Copper across a molten joint: three resistances in series

Lecturer: Take a Cu/Sn-3.5Ag/Ni flip-chip joint, where the number is the weight percent of Ag. Its molten solder is a flat layer of height L = 80 µm. Let x run from the Cu side, x = 0, to the Ni side, x = L. The flux J is the amount of Cu that crosses unit area in unit time, positive towards the Ni side, where a growing compound takes Cu up. The claim is

J = (C₁ − C₂) / (1/k₁ + L/D + 1/k₂).

Student: Two concentrations, two coefficients k and a D. What does each one mean?

Lecturer: C₁ is the Cu concentration in the melt at which exchange with the solid on the Cu side stops. C₂ is the same for the compound on the Ni side. Each k turns a departure from that equilibrium into a flux, so it has the unit of a velocity. D is the diffusion coefficient of Cu in the melt.

Student: It is one melt at one temperature. How can it have two equilibrium concentrations of Cu?

Lecturer: Because it touches two solids. Let the Cu in the melt be ideally dilute, with chemical potential μ = μ₀ + RT ln(C/C₀), where μ₀ and the reference concentration C₀ are the same throughout the layer. If the two solids hold Cu at potentials μ₁ and μ₂, equating potentials at each surface gives

μ₁ − μ₂ = RT ln(C₁/C₂).

A solid that binds Cu at a lower potential has a lower C. I assume C₁ = 1000 mol/m³, C₂ = 600 mol/m³ and a temperature of 523 K. The two potentials then differ by 2.22 kJ/mol, and Cu runs downhill from the Cu side to the Ni side.

Student: Before you solve anything, I want the list of premises.

Lecturer: Here it is.

• The layer has a uniform cross-section and a fixed height, and the melt does not flow.
• Cu follows its own concentration gradient by Fick's law. Gradients of Ni and Ag, and any electric current, add nothing to its flux.
• No Cu precipitates inside the melt.
• Each interface law is linear: flux = k × departure from equilibrium.
• The state is steady. We shall relax this one at the end.

Student: Then solve the diffusion equation. Why bother with a small model?

Lecturer: Because two unknown numbers carry the whole result. Call the melt concentration next to the Cu side a, and next to the Ni side b. Write g = D/L for the conductance of the melt between them. In a steady state the same flux passes all three stages:

J = k₁(C₁ − a)   (Cu side into melt)
J = g(a − b)   (across the melt)
J = k₂(b − C₂)   (melt into compound)

Student: Two concentrations already seem one too many. Why not a single, well-stirred melt?

Lecturer: Try it. With one concentration m, the balance k₁(C₁ − m) = k₂(m − C₂) gives m = (k₁C₁ + k₂C₂)/(k₁ + k₂), and so

J = k₁k₂(C₁ − C₂)/(k₁ + k₂) = (C₁ − C₂)/(1/k₁ + 1/k₂).

The term L/D is missing, because a single concentration has no difference that could drive diffusion. Two is therefore the smallest number of melt concentrations that can show all three terms.

Student: Fine, two. Solve it without skipping steps.

Lecturer: Equate the first flux to the second, and the second to the third:

(k₁ + g)a − g b = k₁C₁
−g a + (k₂ + g)b = k₂C₂

The determinant is Δ = (k₁ + g)(k₂ + g) − g² = k₁k₂ + g(k₁ + k₂). Cramer's rule gives

a = [k₁C₁(k₂ + g) + g k₂C₂]/Δ
b = [k₂C₂(k₁ + g) + g k₁C₁]/Δ

Subtract. The terms g k₁C₁ and g k₂C₂ cancel, which leaves

a − b = k₁k₂(C₁ − C₂)/Δ.

Multiply by g to get the flux, then divide numerator and denominator by g k₁k₂:

J = g k₁k₂(C₁ − C₂)/Δ = (C₁ − C₂)/(1/k₁ + 1/g + 1/k₂).

Since 1/g = L/D, this is the claim. I shall write Z for the denominator, the total resistance.

Student: Now numbers, please.

Lecturer: I assume D = 5000 µm²/s, k₁ = 50 µm/s and k₂ = 20 µm/s. These and the two concentrations are parameters of a model joint, so every number that follows belongs to the model. The resistances are

1/k₁ = 0.0200 s/µm
L/D = 0.0160 s/µm
1/k₂ = 0.0500 s/µm
Z = 0.0860 s/µm

and the flux is J = 0.00465 mol/(m² s). The closed forms for the two unknowns give a = 907 mol/m³ and b = 833 mol/m³.

Student: So the melt touching the Cu side is not at C₁. I would have set a = C₁, since C₁ is the local equilibrium value.

Lecturer: Setting a = C₁ makes k₁(C₁ − a) vanish for any finite k₁, and then no Cu enters the melt. A flux needs a departure from equilibrium, here C₁ − a = J/k₁. The three drops are

C₁ − a = 93.0 mol/m³
a − b = 74.4 mol/m³
b − C₂ = 233 mol/m³

They add up to C₁ − C₂, and each is J times its own resistance. In this model the largest drop sits at the Ni-side interface.

Student: Then that interface is the bottleneck. Can I keep the slowest step and write J = k₂(C₁ − C₂)?

Lecturer: That gives 0.00800 mol/(m² s), which is 1.72 times the value of the law. The reason is general. Z is a sum of positive terms, so it exceeds each of them, and J lies below the flux that any one stage would pass if it had the full difference C₁ − C₂ to itself. The single-step formula follows in the limit where the other two resistances vanish.

Student: Next objection. Diffusion across a shorter distance is faster in proportion. If I halve the height, does the flux double?

Lecturer: It would if L/D were the whole of Z. Differentiate the law at fixed C₁, C₂, D and both k:

d ln J/d ln L = −(L/D)/Z.

The exponent is minus the melt's share of the resistance, here −0.186. At half the height the flux grows by a factor 1.10.

Student: At what height would the melt matter as much as the interfaces?

Lecturer: Set L/D = 1/k₁ + 1/k₂. That gives the height

L* = D(1/k₁ + 1/k₂) = 350 µm.

At L* the flux is half of its limit for L → 0. Our joint is shorter than L*, so in this model the two interfaces together resist more than the melt does.

Setting L/D = 1/k₁ + 1/k₂ picks out the height at which two limiting fluxes cross, one with the interface resistances alone and one with the melt resistance alone. They are plotted with the full J against L, for fixed D = 5000 µm²/s, k₁ = 50 µm/s, k₂ = 20 µm/s, C₁ = 1000 mol/m³ and C₂ = 600 mol/m³. The full flux stays below both limits: it approaches the level interface limit well below L* and the falling melt limit well above it.

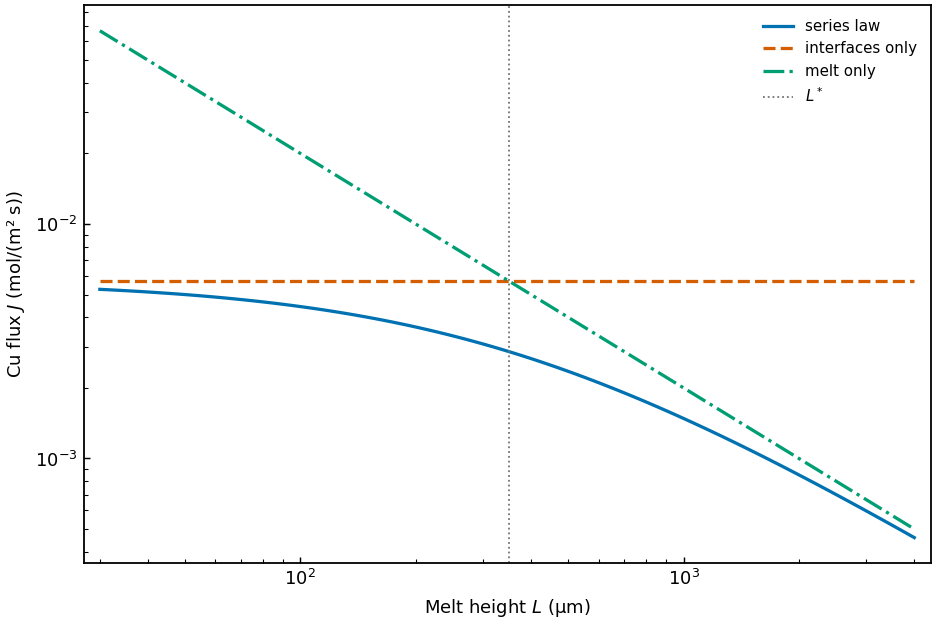

Student: I still distrust the two points. A real layer has a continuous profile. You replaced it by a single difference, so the agreement with the continuous law looks like luck.

Lecturer: Let us derive the general statement and compare. In a steady state without precipitation, conservation of Cu makes J the same at every x. Let D even depend on position. Fick's law reads J = −D(x) dC/dx, so dC/dx = −J/D(x). Integrate from 0 to L:

a − b = J ∫₀ᴸ dx/D(x).

Add the interface drops J/k₁ and J/k₂. The sum of all drops is C₁ − C₂, hence

J = (C₁ − C₂)/(1/k₁ + ∫₀ᴸ dx/D(x) + 1/k₂).

For constant D the integral is L/D and the profile is a straight line. Two end values fix a straight line, so the two-point model loses nothing about the steady state. That is why the agreement is an identity.

Student: And if I insert more points between the two?

Lecturer: Cut the melt into N equal slices. Each has the resistance L/(ND), and N of them in series give L/D again. With eight slices there are nine unknown concentrations. Solving those nine equations with our parameters gives J = 0.00465 mol/(m² s), the value we had.

Student: For a varying D, can I use the general formula with the average of D?

Lecturer: Test that on D(x) = D(1 + x/L), which rises from D to 2D. Its arithmetic mean is 3D/2, which would give a melt resistance of (2/3)L/D. The integral gives

∫₀ᴸ dx/[D(1 + x/L)] = (L/D) ln 2,

and ln 2 is larger than 2/3. What has to be averaged is 1/D, because resistances add. With this profile and the other parameters unchanged, J = 0.00493 mol/(m² s).

Student: You promised to relax the steady state. Suppose C₂ drifts. What does "quasi-steady" buy me then?

Lecturer: Two questions hide in that one. How fast does the melt forget a disturbance, and how far does it lag behind a slow drift? Start with the first. Give each of the two points half of the melt, a storage of L/2 per unit area:

(L/2) da/dt = k₁(C₁ − a) − g(a − b)
(L/2) db/dt = g(a − b) − k₂(b − C₂)

Departures from the steady state decay as combinations of exp(−λt), with the two rates

λ± = (1/L)[k₁ + k₂ + 2g ± √((k₁ − k₂)² + 4g²)].

The slower one gives a relaxation time 1/λ₋ = 1.20 s.

Student: Does the continuous layer give the same time? By your straight-line argument it should.

Lecturer: The straight-line argument covers the steady profile, and a decaying profile is curved. Put β₁ = k₁L/D and β₂ = k₂L/D. A decaying departure has the form

exp(−u²Dt/L²) [cos(ux/L) + (β₁/u) sin(ux/L)],

which satisfies the diffusion equation and the interface law at x = 0. The interface law at x = L then requires

(u² − β₁β₂) sin u = u(β₁ + β₂) cos u.

The smallest positive root is u = 0.991, and the relaxation time is L²/(Du²) = 1.30 s. The two-point time is shorter by 7.6 percent. So the small model reproduces the steady flux identically and the relaxation time approximately.

Student: Now the drift.

Lecturer: Let C₂ fall at a constant rate r while everything else stays fixed, and wait until the starting transient has died out. Both models are linear, so the concentrations then follow the momentary steady profile with a constant lag. A constant lag does not change the rate at which the stored Cu changes, so that rate can be read off the steady profile C(x) = C₁ − J/k₁ − Jx/D. Since ∂J/∂C₂ = −1/Z,

∂C/∂C₂ = (1/k₁ + x/D)/Z.

Integrate over the height and multiply by r. The melt loses Cu, and by conservation the flux leaving it exceeds the flux entering it by

J(out) − J(in) = r (L/Z)[1/k₁ + L/(2D)].

Student: Is that the continuous layer or the two points?

Lecturer: Both. The derivative is linear in x, and for a linear function the mean of the two end values equals the mean over the layer. Storage L/2 at each end therefore gives the same integral.

Student: But which of the two fluxes does the law describe?

Lecturer: In the two-point model it lies between them. When C₂ falls, the momentary steady values of a and b both fall, and the actual values trail above them. A higher a reduces the inflow k₁(C₁ − a), and a higher b raises the outflow k₂(b − C₂). So

J(in) < J < J(out),

and neither flux misses the law by as much as their difference. For an assumed drift of r = 0.1 mol/(m³ s), that difference is 2.60 × 10⁻⁶ mol/(m² s), or 0.056 percent of J at the moment when C₂ has the value used above.

Student: So "quasi-steady" means that I insert the momentary C₂ into the law and accept an error that I can bound.

Lecturer: Yes, after the transient, and with a bound proportional to r. At r = 0 the two fluxes coincide and the law holds as an identity under the premises we listed.

Student: Then let me state the comparison myself. Two melt concentrations and three linear stages give J = (C₁ − C₂)/Z. The continuous layer with constant D gives the same J, because its steady profile is straight. A varying D replaces L/D by the integral of 1/D. A decaying disturbance distinguishes the two models, because its profile is curved.

Lecturer: And each resistance keeps its own drop: J/k₁ at the Cu side, JL/D across the melt, J/k₂ at the compound. Their sum is C₁ − C₂, and that sum is the series law.